Constant stiffness and the epitaxial miscibility gap

A film that is forced onto the lattice parameter of its substrate pays strain energy when it separates into regions of different composition. In a regular solution this lowers the critical temperature to kB·Tc = (Ω − A)/2, whatever the substrate. This page examines one assumption behind that result: that the elastic stiffness per formula unit is the same at every composition. The example is a model film of the GaAs₁₋ₓSbₓ-on-InP kind.

1. Premises and conventions

- x is the Sb fraction on the group-V sublattice. All energies are per formula unit, that is, per site of that sublattice.
- The alloy is a regular solution with interaction energy Ω > 0 and random mixing.
- The film is grown on (001), and its composition varies along the growth direction alone. The substrate fixes the in-plane lattice parameter a_s of every layer, and the normal stress is zero.
- The relaxed lattice parameter is a(x), with η = d ln a/dx constant. The substrate composition x_s is defined by a(x_s) = a_s.
- The in-plane strain is the logarithmic one, ε = ln(a_s/a) = −η(x − x_s), and the elastic energy is quadratic in it.
- V = a³/4 is the relaxed volume per formula unit, since a zinc-blende cube holds four of them.

2. The result with constant stiffness

For in-plane strain ε and normal strain e, the elastic energy density of a cubic crystal is

w = (C11 + C12)ε² + 2·C12·ε·e + ½·C11·e².

Zero normal stress means ∂w/∂e = 0, so e = −2·C12·ε/C11. Inserting this gives

w = Y·ε², with Y = (C11 + 2·C12)(C11 − C12)/C11.

The strain energy per formula unit is therefore K·η²(x − x_s)², where K = Y·V is the stiffness per formula unit. With A = K·η², the free energy of a layer is

f = Ω·x(1 − x) + kB·T·[x ln x + (1 − x) ln(1 − x)] + A(x − x_s)².

If A is constant, the curvature is

f″ = kB·T/[x(1 − x)] − 2(Ω − A).

The spinodal, where f″ = 0, lies at

kB·T_s(x) = 2x(1 − x)(Ω − A).

The critical point is the maximum of this curve. It lies at x = ½, with

kB·Tc = (Ω − A)/2 for Ω > A.

For Ω ≤ A, f is convex at every T > 0, and there is no miscibility gap. The substrate composition has dropped out because it enters f through terms constant or linear in x, and these have no curvature.

3. Where the assumption enters

It enters when the strain energy is differentiated twice. If K depends on x, the product rule gives

[K·(x − x_s)²]″ = 2·K + 4(x − x_s)·K′ + (x − x_s)²·K″.

The result of section 2 keeps the first term. The second contains x_s explicitly, so a stiffness that varies with composition brings the substrate back.

The quantity that has to be constant is the product K = Y·V, not the modulus alone. An alloy can become softer while its cell becomes larger, and the two changes then oppose each other in K.

4. The first correction

Let K be linear in x between its endmember values K₀ at x = 0 and K₁ at x = 1:

K = K̄·[1 + β(x − ½)], K̄ = (K₀ + K₁)/2, β = (K₁ − K₀)/K̄.

From here on A = K̄·η². Write u = x − ½. Setting f″ = 0 now gives

kB·T_s = (¼ − u²)(P + Q·u),
P = 2(Ω − A) + 4βA(x_s − ½),
Q = −6βA.

Setting the derivative with respect to u to zero gives a quadratic equation. Its root at the maximum is

u_c = ¼·Q / [P + √(P² + ¾Q²)].

Take Ω > A and expand in β. The displacement u_c is of first order in β. Because the undisturbed curve is flat at its maximum, this displacement changes the height in second order. The first-order change comes from P/4 alone:

kB·Tc = (Ω − A)/2 + Aβ(x_s − ½) + ½(¾βA)²/(Ω − A) + …

The middle term is the first correction. It vanishes for a substrate matched to x = ½ and has opposite signs for substrates matched to the two endmembers.

The sign can be read from the strain energy. Suppose K falls with x, so that β < 0, and let the substrate match x = 0. As x moves away from x_s, the strain energy then grows more slowly than a parabola with the local K. Its curvature is smaller, the suppression is weaker, and Tc is higher.

5. When there is no critical point to correct

For Ω < A the expansion above does not apply, because it started from a critical point at positive temperature. The spinodal formula still holds. There is no gap at any T > 0 if P + Q·u ≤ 0 over the whole range −½ < u < ½. A linear function is largest at an end of its range, so the condition is P + |Q|/2 ≤ 0, or

Ω ≤ Ω*, with Ω* = A·[1 − 2β(x_s − ½) − (3/2)|β|].

With constant stiffness the threshold was A. The term in |β| lowers it for either sign of β, and it remains when the substrate is matched to x = ½.

6. Size in the model film

All parameters of the model are assumed:

- Endmember x = 0: C11 = 120 GPa, C12 = 55 GPa, a = 5.65 Å.
- Endmember x = 1: C11 = 90 GPa, C12 = 40 GPa, a = 6.10 Å.
- Interaction energy: Ω = 0.17 eV.
- Substrate composition: x_s = 0.49.

The results below belong to this model and are not measured properties of GaAs₁₋ₓSbₓ.

From x = 0 to x = 1, Y falls from 125 to 94.4 GPa, while V rises from 45.1 to 56.7 Å³. Their product K falls by 4.6 %. This gives

η = 0.0766, β = −0.0471, A = 0.201 eV.

Without strain the critical temperature would be Ω/(2kB) = 986 K. With strain and constant stiffness, (Ω − A)/(2kB) = −181 K. The negative value means that the gap has gone.

The first correction, Aβ(x_s − ½)/kB, shifts this number by

- x_s = 0: 54.9 K
- x_s = 0.49: 1.1 K
- x_s = 1: −54.9 K

For Ω < A these numbers are shifts of the formal spinodal temperature at x = ½, which is P/(4kB). For the chosen substrate the shift is small because x_s is close to ½. None of the three shifts makes the temperature at x = ½ positive.

The other compositions are covered by the threshold. It falls from A = 0.201 eV to Ω* = 0.187 eV, which is still above Ω. The model film therefore has no miscibility gap at any T > 0, with or without the correction.

7. Two checks on that conclusion

What if the modulus varies but the volume does not? Fix V at the mean of its endmember values and let Y be linear in x. Then β becomes −0.275, and the threshold drops to 0.119 eV, below Ω. The formulas of section 4 now give a critical point at x = 0.86 and T = 77 K. Restoring the volume change in the linear K of section 4 removes it. Correcting the modulus alone thus reverses the verdict for this model.

What if K is not a straight line? Interpolate C11, C12 and ln a linearly and form K = Y·V from them. Half the curvature of the strain energy at x = 1, which is the quantity to compare with Ω there, is then 0.176 eV instead of 0.187 eV. The bending of K lowers it further, but it stays above Ω, so this end of the composition range remains stable.

Comparing half the curvature of the strain energy with Ω can be done at every composition, as plotted here for x_s = 0.49 and Ω = 0.17 eV; a layer is stable at every T > 0 where its curve lies above the Ω line. Both curves that include the volume change stay above the line over the whole range. With the modulus alone varying, the curve falls below it beyond x = 0.70, and there the gap opens.

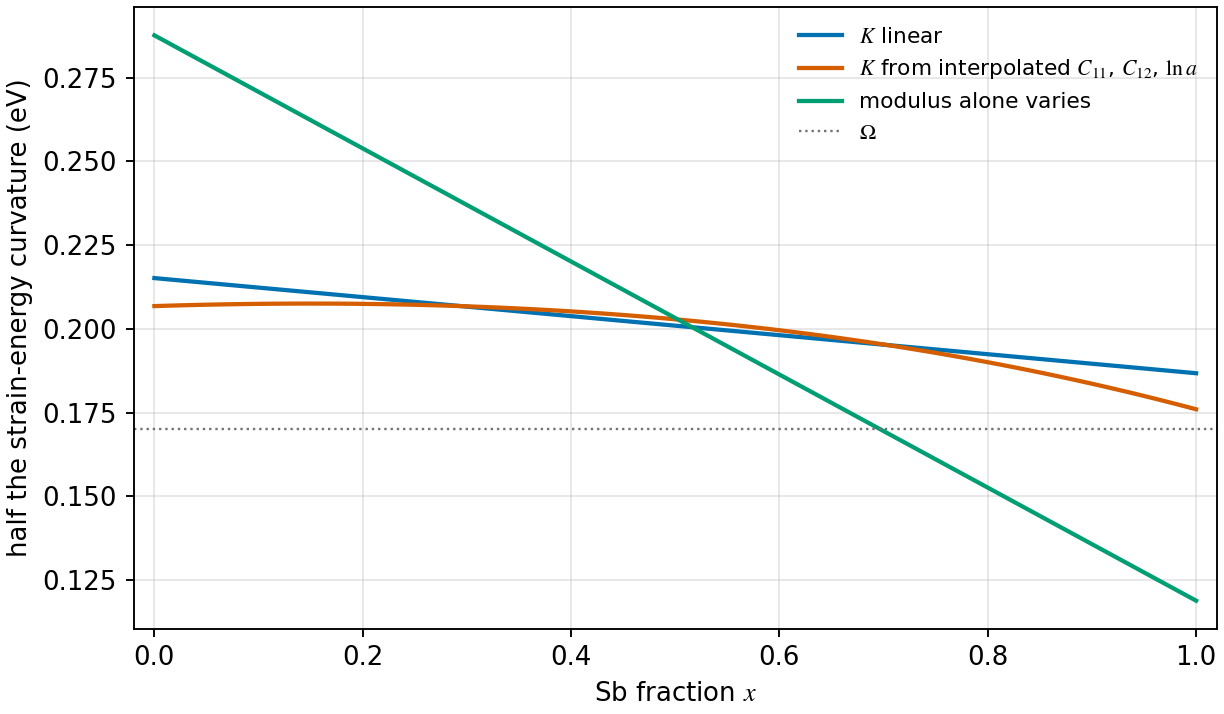

8. A worked case with a critical point

To see the first-order formula act on a critical temperature, keep the same film and raise the interaction energy to an assumed Ω = 0.3 eV. Constant stiffness gives Tc = 573 K for every substrate. The first correction then gives

- x_s = 0: Tc = 628 K
- x_s = 1: Tc = 518 K

For x_s = 0, the closed form for u_c gives Tc = 631 K at x = 0.532. The first-order value differs from this by 0.42 %. The critical composition has moved towards the endmember with the smaller K.

9. What to take away

Independence from the substrate requires a constant product Y·V. If that product varies linearly, the critical temperature shifts by Aβ(x_s − ½)/kB to first order, provided Ω > A. If Ω < A, compare Ω with Ω* before concluding that the gap is absent at every composition. In the model film the softening and the growing cell largely offset each other, and the gap stays suppressed.